**Saturating a spin-1/2 chain: the hard-core boson picture**

**Problem**

A model spin-1/2 ring with even site number N ≥ 4 stands in for copper pyrazine dinitrate in high field. Assumed parameters: Jxy/kB = 10 K, Jz/kB = 11 K, g = 2.2. Applied field: B = 16 T.

H = Σ_<ij> [Jxy(SˣᵢSˣⱼ + SʸᵢSʸⱼ) + Jz SᶻᵢSᶻⱼ] − h Σᵢ Sᶻᵢ, h = gμB B

Spins are in units of ħ, each bond counts once, and the spin axis points opposite to B, so that the Zeeman term has the sign shown.

Find (a) the parameters of the equivalent Bose gas, (b) the saturation field, (c) the excitation gap at B.

**Solution**

**1. Mapping.** Let every site have z neighbours. Set S⁺ = b†, S⁻ = b, Sᶻ = n − 1/2, with n = b†b and b² = 0. Operators on different sites commute; on one site bb† + b†b = 1. Spin up is an occupied site.

- SˣᵢSˣⱼ + SʸᵢSʸⱼ = (b†ᵢbⱼ + b†ⱼbᵢ)/2
- SᶻᵢSᶻⱼ = nᵢnⱼ − (nᵢ + nⱼ)/2 + 1/4

Each site belongs to z bonds, so the linear terms add up to −(zJz/2) Σ nᵢ. Hence

H = (Jxy/2) Σ_<ij> (b†ᵢbⱼ + b†ⱼbᵢ) + V Σ_<ij> nᵢnⱼ − μ Σᵢ nᵢ + N(zJz/8 + h/2)

V = Jz, μ = h + zJz/2

The hopping amplitude is +Jxy/2.

**2. One hole.** Saturation means n = 1 everywhere. Removing one boson costs μ − zV = h − zJz/2. On a bipartite lattice, give the hole amplitude +1 on one sublattice and −1 on the other. Its z neighbours then contribute −zJxy/2:

ε = h − z(Jxy + Jz)/2 = h − h_s, h_s = z(Jxy + Jz)/2

For h < h_s, ε < 0, so the saturated state is not the ground state.

**3. Several holes.** Share the field among bonds, h/z per bond end. The bond energies are

- both sites full: Jz/4 − h/z
- both empty: Jz/4 + h/z
- one boson: −Jz/4 ± Jxy/2

For Jxy, Jz > 0 and h = h_s, the full bond has the lowest energy, level with the lower one-boson state. The saturated state minimises every bond at once, so it is a ground state at h_s. Raising the field to h adds −(h − h_s) Σ Sᶻ. A state with M holes therefore lies at least M(h − h_s) above saturation. For h > h_s the saturated state is the unique ground state, and the hole of step 2 attains the gap

Δ = h − h_s

The bond energies are plotted against h for z = 2, with Jxy/kB = 10 K and Jz/kB = 11 K held fixed. The level of the full bond falls with h and meets the lower one-boson level at h_s; beyond this crossing the full bond is lowest.

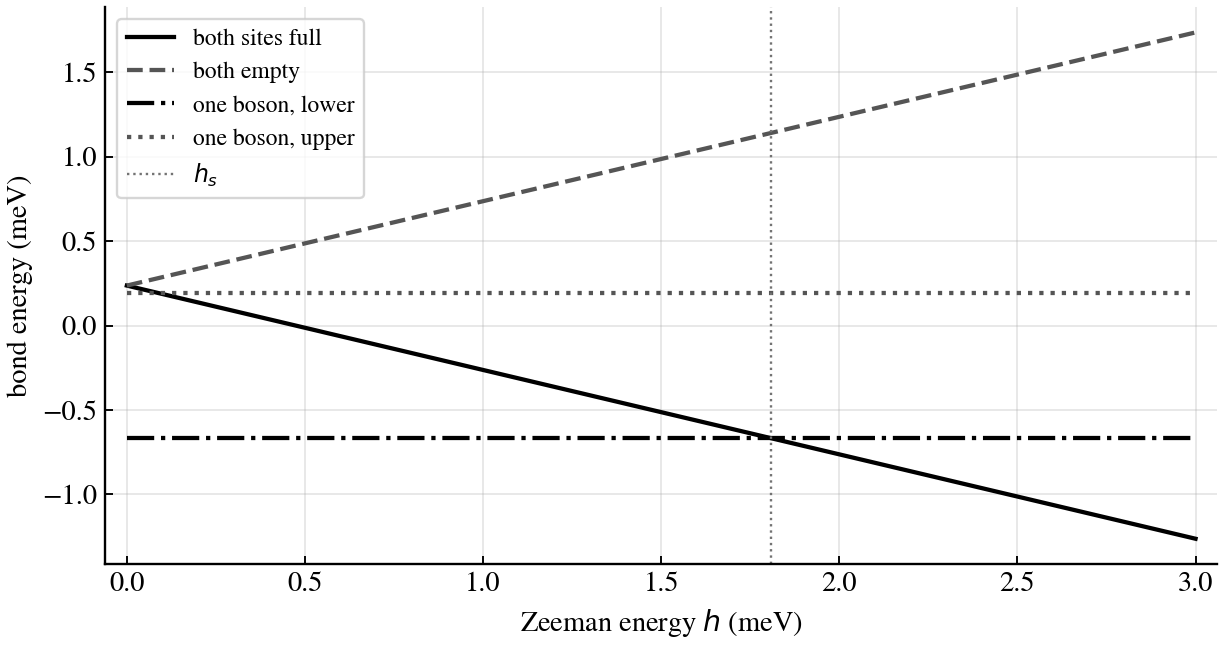

**4. Numbers, z = 2**

(a) Zeeman energy: h = (0.1273 meV/T)(16 T) = 2.038 meV.

- hopping: Jxy/2 = 0.4309 meV
- repulsion: V = Jz = 0.9479 meV
- chemical potential: μ = h + Jz = 2.985 meV

(b) h_s = Jxy + Jz = 1.810 meV, so

B_s = h_s/(gμB) = (1.810 meV)/(0.1273 meV/T) = **14.21 T**

(c) B exceeds B_s, so the model chain is saturated, with gap

Δ = gμB(B − B_s) = **0.228 meV**, or Δ/kB = 2.64 K.